# Two-state theory of stochastic resonance (McNamara–Wiesenfeld)

A system that hops at random between two states acquires a periodic mean response when a weak periodic force acts on it. This page derives the amplitude and phase of that response, the power spectrum and the signal-to-noise ratio. The amplitude and the signal-to-noise ratio each pass through a maximum at a non-zero noise strength, and such a maximum is what we call stochastic resonance.

## 1. Premises and conventions

An overdamped coordinate $x$ with friction coefficient $\gamma$ obeys the Langevin equation

$$\gamma\dot x=-U'(x)+A\cos\Omega t+\sqrt{2\gamma D}\,\xi(t). \tag{1}$$

Here $\xi$ is Gaussian white noise with zero mean and $\langle\xi(t)\xi(t')\rangle=\delta(t-t')$. The noise strength $D$ is an energy, equal to $k_BT$ for a thermal bath. The force has amplitude $A>0$ and angular frequency $\Omega$.

The potential $U$ is smooth, even and confining. It has two minima at $\pm x_m$ and one maximum at $x=0$. We write

$$\Delta U=U(0)-U(x_m),\qquad \kappa_m=U''(x_m)>0,\qquad \kappa_b=-U''(0)>0,$$

and measure the force by the dimensionless number

$$\varepsilon=\frac{Ax_m}{D}. \tag{2}$$

Two premises reduce (1) to hopping between the wells.

- **P1, weak noise.** $D\ll\Delta U$. We take the limit of small $D$ at fixed potential and fixed $\varepsilon$.
- **P2, slow force.** The period $2\pi/\Omega$ is long compared with the times of relaxation in a well and of passage across the barrier region, whose scales are $\gamma/\kappa_m$ and $\gamma/\kappa_b$. We take the distribution to be quasi-stationary: each well is in local equilibrium at the instantaneous force, and the probability current is independent of $x$ in the barrier region.

## 2. The hopping rates

### Current over the barrier

By P2 we may freeze the force at its instantaneous value $F=A\cos\Omega t$ and work in the tilted potential $U_F(x)=U(x)-Fx$. The Fokker–Planck equation belonging to (1) is $\partial_tP=-\partial_xJ$, with the current

$$J=-\frac{1}{\gamma}\left(U_F'P+D\,\partial_xP\right)=-\frac{D}{\gamma}\,e^{-U_F/D}\,\partial_x\!\left(e^{U_F/D}P\right). \tag{3}$$

Let $x_\pm$ be the minima of $U_F$, let $x_b$ be its maximum, and let $n_\pm$ be the probabilities of the right and left wells. Local equilibrium means that in each well

$$P(x)=\frac{n_\pm}{Z_\pm}\,e^{-U_F(x)/D},\qquad Z_\pm=\int_{\text{well }\pm}e^{-U_F/D}\,dx .$$

Multiply (3) by $e^{U_F/D}$ and integrate from $x_-$ to $x_+$. On the left, the weight $e^{U_F/D}$ is concentrated at the barrier, where $J$ is constant, so $J$ comes out of the integral. On the right stands a total derivative, and $e^{U_F/D}P$ equals $n_\pm/Z_\pm$ at the two ends. Hence

$$JY=\frac{D}{\gamma}\left(\frac{n_-}{Z_-}-\frac{n_+}{Z_+}\right),\qquad Y=\int_{x_-}^{x_+}e^{U_F/D}\,dx .$$

The current is therefore a difference of two fluxes, each proportional to the population of the well it leaves:

$$J=w_-n_--w_+n_+,\qquad w_\pm=\frac{D}{\gamma Z_\pm Y}. \tag{4}$$

In our convention $w_+$ is the rate of leaving the right well and $w_-$ is the rate of leaving the left well.

### Weak-noise limit

By P1, Laplace's method applies to both integrals. Expanding $U_F$ to second order about each extremum and doing the Gaussian integrals gives

$$Z_\pm=\sqrt{\frac{2\pi D}{U_F''(x_\pm)}}\;e^{-U_F(x_\pm)/D},\qquad Y=\sqrt{\frac{2\pi D}{|U_F''(x_b)|}}\;e^{U_F(x_b)/D}.$$

Inserted in (4), these yield the Kramers rates

$$w_\pm=\frac{\sqrt{U_F''(x_\pm)\,|U_F''(x_b)|}}{2\pi\gamma}\,\exp\!\left[-\frac{U_F(x_b)-U_F(x_\pm)}{D}\right]. \tag{5}$$

### Dependence on the force

A stationary point $x_0$ of $U$ moves under the force to $x_0+F/U''(x_0)+O(F^2)$. The value of $U_F$ at the shifted point is $U(x_0)-Fx_0-F^2/[2U''(x_0)]+O(F^3)$. Applying this to $x_0=0$ and $x_0=\pm x_m$ gives the two barriers,

$$U_F(x_b)-U_F(x_\pm)=\Delta U\pm Fx_m+\frac{F^2}{2}\left(\frac1{\kappa_m}+\frac1{\kappa_b}\right)+O(F^3).$$

At fixed $\varepsilon$ the force $F=(\varepsilon D/x_m)\cos\Omega t$ is of order $D$. The term $\pm Fx_m$ then contributes $\mp\varepsilon\cos\Omega t$ to the exponent of (5). The $F^2$ term contributes an amount of order $D$ to the exponent, and the curvatures in the prefactor also change by amounts of order $D$. Both of these vanish in the limit P1, which leaves

$$w_\pm(t)=r\,e^{\mp\varepsilon\cos\Omega t},\qquad r=\nu\,e^{-\Delta U/D}, \tag{6}$$

with $\nu=\sqrt{\kappa_m\kappa_b}/(2\pi\gamma)$. The quantity $r$ is the Kramers rate for escape from one well in the absence of the force. A positive force deepens the right well and lowers the rate of leaving it.

## 3. The two-state model

The rest of the derivation rests on three premises.

- **M1, two states.** The state is a Markov process $s(t)=\pm1$. From here on $x$ denotes $x_ms$, which records the occupied well and discards the position within it.
- **M2, rates.** The state $s=\pm1$ is left at the rate $w_\pm(t)$ of (6), with $\nu$ and $\Delta U$ independent of $D$.
- **M3, weak force and late times.** $\varepsilon\ll1$, and the initial transient has decayed.

For the Langevin system (1), M1 and M2 follow from P1 and P2. For another two-state system they are taken as its definition, with $\nu$ and $\Delta U$ as parameters and with $\mp Ax_m\cos\Omega t$ as the energy shift of the state $s=\pm1$.

Probability enters the right well through the current (4), so the master equation is

$$\dot n_+=-\dot n_-=w_-n_--w_+n_+ .$$

Introduce the mean $m=\langle s\rangle=n_+-n_-$. Since $n_++n_-=1$, we have $n_\pm=(1\pm m)/2$, and the master equation becomes

$$\dot m=(w_--w_+)-(w_++w_-)\,m. \tag{7}$$

With the rates (6) this reads

$$\dot m=2r\sinh(\varepsilon\cos\Omega t)-\Gamma(t)\,m,\qquad \Gamma(t)=2r\cosh(\varepsilon\cos\Omega t). \tag{8}$$

Equation (8) is linear in $m$. The difference of two solutions obeys the homogeneous equation, so between the times $t$ and $t+\tau$ it is multiplied by

$$G(t,\tau)=\exp\!\left[-\int_t^{t+\tau}\Gamma(t')\,dt'\right],\qquad e^{-2r\tau\cosh\varepsilon}\le G\le e^{-2r\tau}\quad(\tau\ge0). \tag{9}$$

The map that advances $m$ by one period is thus affine with a slope between 0 and 1. It has a single fixed point, which attracts every initial value. Equation (8) therefore has one periodic solution, and every other solution approaches it at a rate of at least $2r$. By M3, $m(t)$ denotes this periodic solution from now on.

## 4. Amplitude and phase of the response

Equation (8) is unchanged when $\varepsilon$ and $m$ both change sign. The periodic solution is therefore odd in $\varepsilon$, and $m=\varepsilon m_1+O(\varepsilon^3)$. Collecting the terms of first order gives

$$\dot m_1+2r\,m_1=2r\cos\Omega t. \tag{10}$$

The relaxation rate is $2r$, the sum $w_++w_-$ of the two rates in (7) at $\varepsilon=0$. Insert $m_1=p\cos\Omega t+q\sin\Omega t$ and compare the coefficients of the cosine and the sine:

$$\Omega q+2rp=2r,\qquad -\Omega p+2rq=0 .$$

The solution is $p=4r^2/(4r^2+\Omega^2)$ and $q=2r\Omega/(4r^2+\Omega^2)$. The two terms combine into one cosine of amplitude $\sqrt{p^2+q^2}$ and phase lag $\arctan(q/p)$. Multiplying by $\varepsilon x_m$ gives the mean response to first order in the force:

$$\boxed{\;\langle x(t)\rangle=\bar x\cos(\Omega t-\varphi),\qquad \bar x=\frac{Ax_m^2}{D}\,\frac{2r}{\sqrt{4r^2+\Omega^2}},\qquad \varphi=\arctan\frac{\Omega}{2r}\;} \tag{11}$$

For $\Omega\ll2r$ the lag tends to zero and $\bar x$ tends to $Ax_m^2/D$, which is the first-order term of the Boltzmann average $x_m\tanh(Ax_m/D)$. For $\Omega\gg2r$ the lag tends to $\pi/2$ and the amplitude is reduced by the factor $2r/\Omega$.

We define the susceptibility by $\langle x\rangle=\mathrm{Re}\,[\chi(\Omega)Ae^{-i\Omega t}]$. Then (11) is equivalent to

$$\chi(\Omega)=\frac{x_m^2}{D}\,\frac{2r}{2r-i\Omega}. \tag{12}$$

Suppose that the drive also multiplies both rates by a common factor $e^{\eta\cos\Omega t}$, with $\eta$ of the same order as $\varepsilon$. In (7) this factor multiplies $w_--w_+$ and $(w_++w_-)m$, both of which are already of first order. It changes the equation at second order and leaves (10) and (11) as they are. The linear response is thus set by the part of the modulation that acts oppositely on the two rates.

## 5. The correlation function

Suppose the state at time $t$ is known to be $s_0$. By the Markov property, the conditional mean at later times obeys (8) with the initial value $s_0$. It differs from the periodic solution by $s_0-m(t)$ at time $t$, and this difference decays by the factor (9):

$$\langle s(t+\tau)\,|\,s(t)=s_0\rangle=m(t+\tau)+[s_0-m(t)]\,G(t,\tau).$$

Multiply by $s_0$ and average over $s_0$, using $\langle s_0\rangle=m(t)$ and $s_0^2=1$. For $\tau\ge0$ and any $\varepsilon$ the result is

$$\langle s(t+\tau)s(t)\rangle=m(t+\tau)\,m(t)+[1-m(t)^2]\,G(t,\tau). \tag{13}$$

The first term is periodic in $\tau$ and does not decay. The second is the covariance, which decays with $\tau$.

Both terms depend on $t$, because the force makes the process non-stationary. We define the correlation function as the average over one period, which is the same as an average over a uniformly distributed phase of the force:

$$C(\tau)=\frac{\Omega}{2\pi}\int_0^{2\pi/\Omega}\langle x(t+\tau)\,x(t)\rangle\,dt .$$

Shifting the integration variable by $\tau$ shows that $C$ is even. We now evaluate each term of (13) at its own leading order in $\varepsilon$.

**Periodic part.** By (11), the product of the means is

$$\bar x^2\cos(\Omega t+\Omega\tau-\varphi)\cos(\Omega t-\varphi)=\frac{\bar x^2}{2}\left[\cos\Omega\tau+\cos(2\Omega t+\Omega\tau-2\varphi)\right].$$

The second cosine averages to zero over a period, which leaves $(\bar x^2/2)\cos\Omega\tau$. This is of order $\varepsilon^2$. Since $m$ is odd in $\varepsilon$, the next term is of order $\varepsilon^4$.

**Decaying part.** Here $m^2=O(\varepsilon^2)$, and the two bounds in (9) have decay rates that differ by $2r(\cosh\varepsilon-1)=O(\varepsilon^2)$. The decaying part is therefore $x_m^2e^{-2r|\tau|}$, up to a remainder whose absolute value has an integral over $\tau$ of order $\varepsilon^2$.

Together,

$$C(\tau)=x_m^2\,e^{-2r|\tau|}+\frac{\bar x^2}{2}\cos\Omega\tau. \tag{14}$$

## 6. Spectrum and signal-to-noise ratio

We use the two-sided spectrum in angular frequency,

$$S(\omega)=\int_{-\infty}^{\infty}C(\tau)\,e^{i\omega\tau}\,d\tau,\qquad C(0)=\int_{-\infty}^{\infty}S(\omega)\,\frac{d\omega}{2\pi}.$$

The decaying term of (14) transforms into the noise background

$$S_N(\omega)=2x_m^2\int_0^\infty e^{-2r\tau}\cos\omega\tau\,d\tau=\frac{4r\,x_m^2}{4r^2+\omega^2}. \tag{15}$$

Comparison with (12) shows that $S_N(\omega)=2D\,\mathrm{Im}\,\chi(\omega)/\omega$. The response and the background therefore satisfy the classical fluctuation–dissipation theorem, with $D$ in the place of $k_BT$.

The transform of $\cos\Omega\tau$ is $\pi[\delta(\omega-\Omega)+\delta(\omega+\Omega)]$, so the spectrum consists of two lines on this background:

$$S(\omega)=S_N(\omega)+\frac{\pi\bar x^2}{2}\left[\delta(\omega-\Omega)+\delta(\omega+\Omega)\right]. \tag{16}$$

We define the signal-to-noise ratio as the weight of the line at $+\Omega$ divided by the background at that frequency. With (11) and (15),

$$\mathrm{SNR}=\frac{\pi\bar x^2/2}{S_N(\Omega)}=\frac{\pi}{2}\,\varepsilon^2x_m^2\,\frac{4r^2}{4r^2+\Omega^2}\cdot\frac{4r^2+\Omega^2}{4r\,x_m^2}.$$

The factors $4r^2+\Omega^2$ cancel, and to leading order in $\varepsilon$

$$\boxed{\;\mathrm{SNR}=\frac{\pi}{2}\,r\left(\frac{Ax_m}{D}\right)^2=\frac{\pi}{2}\,\nu\,(Ax_m)^2\,\frac{e^{-\Delta U/D}}{D^2}\;} \tag{17}$$

The ratio is independent of $\Omega$, because signal power and background fall off with the same Lorentzian factor. Folding the spectrum onto positive frequencies doubles both the line and the background and leaves (17) unchanged. If the weights of both lines are instead added and divided by the two-sided background $S_N(\Omega)$, the ratio is twice as large, $\pi r(Ax_m/D)^2$. We use the definition (17) throughout.

### A record of finite length

The SNR has the dimension of a frequency, since it divides a line weight by a spectral density. To obtain a pure number, take a record whose length $t_{\rm obs}$ is a whole number of periods and is long compared with $1/(2r)$. Its periodogram at the driving frequency is

$$\frac{1}{t_{\rm obs}}\left|\int_0^{t_{\rm obs}}x(t)\,e^{i\Omega t}\,dt\right|^2 .$$

The expectation value splits as (13) does. The mean response gives an integral of modulus $\bar x\,t_{\rm obs}/2$ and so contributes $\bar x^2t_{\rm obs}/4$. The covariance contributes $S_N(\Omega)$. The ratio of the two contributions is

$$Q=\frac{\bar x^2\,t_{\rm obs}}{4S_N(\Omega)}=\mathrm{SNR}\,\frac{t_{\rm obs}}{2\pi}=\frac14\,\varepsilon^2\,r\,t_{\rm obs}. \tag{18}$$

At leading order $r\,t_{\rm obs}$ is the mean number of hops in the record. The signal therefore equals the background after $4/\varepsilon^2$ hops.

## 7. The optimal noise strength

We now vary $D$ at fixed $A$, $\Omega$, $\nu$ and $\Delta U$. With $b=\Delta U/D$ we have $r=\nu e^{-b}$ and $\varepsilon=(Ax_m/\Delta U)\,b$. More noise raises the hopping rate but lowers the relative modulation $\varepsilon$ of the rates.

### Maximum of the signal-to-noise ratio

By (17) the SNR is proportional to $b^2e^{-b}$, so

$$\frac{d\ln\mathrm{SNR}}{db}=\frac2b-1 .$$

This derivative is positive for $b<2$ and negative for $b>2$. The SNR thus has a single maximum:

$$\boxed{\;D_{\rm SNR}=\frac{\Delta U}{2},\qquad \mathrm{SNR}_{\max}=\frac{2\pi\nu}{e^2}\left(\frac{Ax_m}{\Delta U}\right)^2\;} \tag{19}$$

Equation (19) holds under M1–M3, with M3 requiring $2Ax_m\ll\Delta U$. The value $b=2$ does not meet the weak-noise premise P1, so (19) is a result for the two-state model in which the Arrhenius law (6) is itself a premise.

### Maximum of the amplitude

By (11) the amplitude is proportional to $b\,r/\sqrt{4r^2+\Omega^2}$. Using $dr/db=-r$,

$$\frac{d\ln\bar x}{db}=\frac1b-1+\frac{4r^2}{4r^2+\Omega^2}=\frac1b-\frac{\Omega^2}{4r^2+\Omega^2}.$$

As $b$ grows, the first term of the last expression falls and the subtracted term rises. The derivative decreases monotonically from $+\infty$ to $-1$, so it has a single zero $b_a$, which is a maximum of $\bar x$. There

$$2r=\Omega\sqrt{b_a-1}. \tag{20}$$

This condition ties the relaxation rate $2r$ to the driving frequency. Squaring it and inserting $r=\nu e^{-b_a}$ gives

$$2(b_a-1)\,e^{2(b_a-1)}=\frac{8\nu^2}{e^2\Omega^2}.$$

The principal branch $W_0$ of the Lambert function, defined by $W_0(z)e^{W_0(z)}=z$, solves this equation:

$$b_a=1+\frac12\,W_0\!\left(\frac{8\nu^2}{e^2\Omega^2}\right),\qquad D_a=\frac{\Delta U}{b_a}. \tag{21}$$

Here M3 requires $b_aAx_m\ll\Delta U$. Since $W_0$ is an increasing function, $D_a$ falls when the drive is made slower, whereas $D_{\rm SNR}$ is independent of $\Omega$. The derivative of $\ln\bar x$ is positive at $b=2$ if $\Omega<2\nu/e^2$. In that case $b_a>2$, and the amplitude peaks at a lower noise strength than the SNR.

## 8. Illustration: a model of one Fe atom on Cu₂N under a modulated STM bias

We model the atom beneath the tip of a scanning tunnelling microscope (STM) as a magnetic moment with two orientations $s=\pm1$, of equal energy at the working bias $V_0$. The mapping and its parameters are assumed, so the results belong to the model and are not measured properties of Fe on Cu₂N.

- The switching obeys M1 and M2 with $D=k_BT$. The assumed barrier is $\Delta U$ = 2 meV and the assumed prefactor is $\nu$ = 10⁶ s⁻¹, both independent of temperature.
- The bias $V_0+V_1\cos\Omega t$ shifts the energy of the state $s$ by $-s\lambda q_eV_1\cos\Omega t$, where $q_e$ is the elementary charge. The assumed coupling is $\lambda$ = 0.01.

We choose a modulation of amplitude $V_1$ = 1 mV and frequency $\Omega/2\pi$ = 1000 Hz. The energy that takes the place of $Ax_m$ is then $\lambda q_eV_1$ = 0.0100 meV. The ratio $\bar x/x_m$ is the amplitude of the mean moment in units of the full moment.

Equation (21) gives $b_a$ = 5.06, so the amplitude peaks at $T_a$ = 4.58 K. Equation (19) puts the maximum of the SNR at $T_{\rm SNR}=\Delta U/(2k_B)$ = 11.6 K. The table follows from (2), (6), (11) and (17).

| $T$ (K) | $r$ (s⁻¹) | $\varepsilon$ | $\bar x/x_m$ | $\varphi$ (degrees) | SNR (s⁻¹) |
|---|---|---|---|---|---|
| 2.5 | 92.9 | 0.0464 | 0.00137 | 88.3 | 0.315 |
| 3.5 | 1320 | 0.0332 | 0.0128 | 67.2 | 2.28 |
| 4.58 ($T_a$) | 6330 | 0.0253 | 0.0227 | 26.4 | 6.37 |
| 7 | 3.63 × 10⁴ | 0.0166 | 0.0165 | 4.94 | 15.7 |
| 11.6 ($T_{\rm SNR}$) | 1.35 × 10⁵ | 0.0100 | 0.0100 | 1.33 | 21.3 |
| 20 | 3.13 × 10⁵ | 0.00580 | 0.00580 | 0.574 | 16.6 |

The largest $\varepsilon$ in the table is 0.0464, in keeping with M3. In the first row $2r\ll\Omega$: the moment hops too rarely to follow the bias, and the lag is close to a quarter period. In the last row $2r\gg\Omega$: the populations follow the bias, and the amplitude is close to $\varepsilon$, which falls as $1/T$.

How does the best temperature depend on the frequency of the drive? The figure shows the amplitude (11) at $\Omega/2\pi$ = 100 Hz, 1 kHz and 10 kHz together with the SNR (17), each divided by its own maximum, with $\Delta U$, $\nu$, $\lambda$ and $V_1$ held at the values above. The peak of the amplitude moves to lower temperature as the drive is made slower, whereas the SNR follows one curve for all three frequencies and peaks above all of them in temperature, at $T_{\rm SNR}$ = 11.6 K.

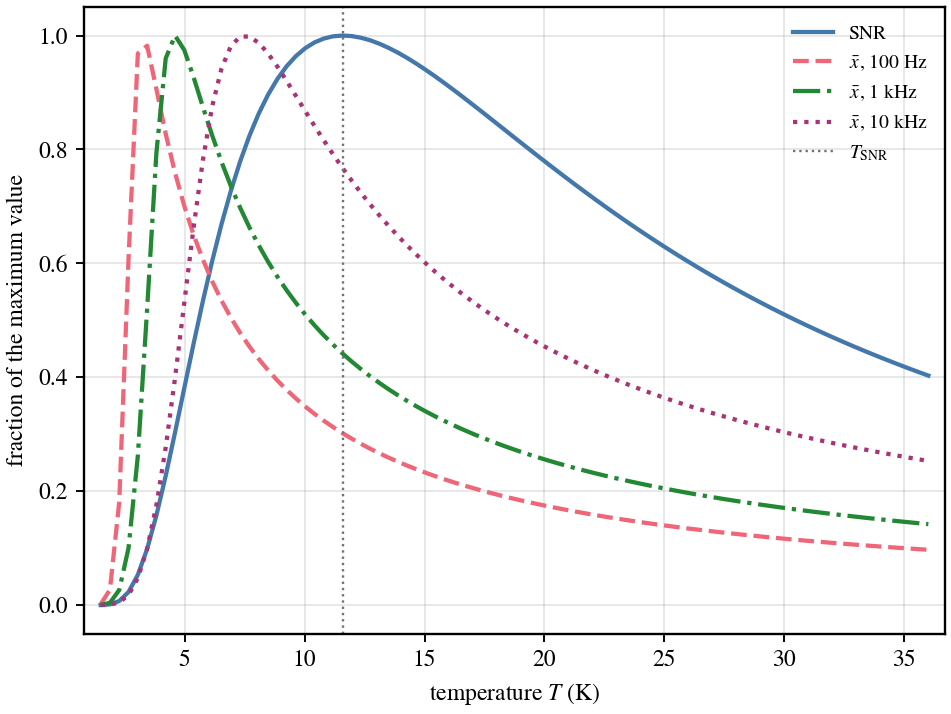

The linearisation can be checked against the full equation (8). That equation is unchanged under $t\to t+\pi/\Omega$ together with $m\to-m$, so its periodic solution is a sum of odd harmonics, $m=\sum_{n\ \rm odd}c_ne^{in\Omega t}$. The expansion $e^{\varepsilon\cos\theta}=\sum_nI_n(\varepsilon)e^{in\theta}$ in modified Bessel functions turns (8) into

$$in\Omega\,c_n+2r\sum_{l\ \rm odd}I_{n-l}(\varepsilon)\,c_l=2r\,I_n(\varepsilon),\qquad n\ \text{odd}.$$

Solving this system at $T_a$ with $|n|,|l|\le5$ gives the amplitude $2|c_1|$ = 0.022671 at the driving frequency, against 0.022673 from (11).

For a record of length $t_{\rm obs}$ = 10 s, equation (18) gives $Q$ = 0.501 at 2.5 K, $Q$ = 10.1 at $T_a$ and $Q$ = 33.8 at $T_{\rm SNR}$. At the lowest temperature the signal contributes less to the periodogram than the background does. Warming the model atom to $T_{\rm SNR}$, with the bias modulation unchanged, raises the signal-to-noise ratio by a factor of 67.6.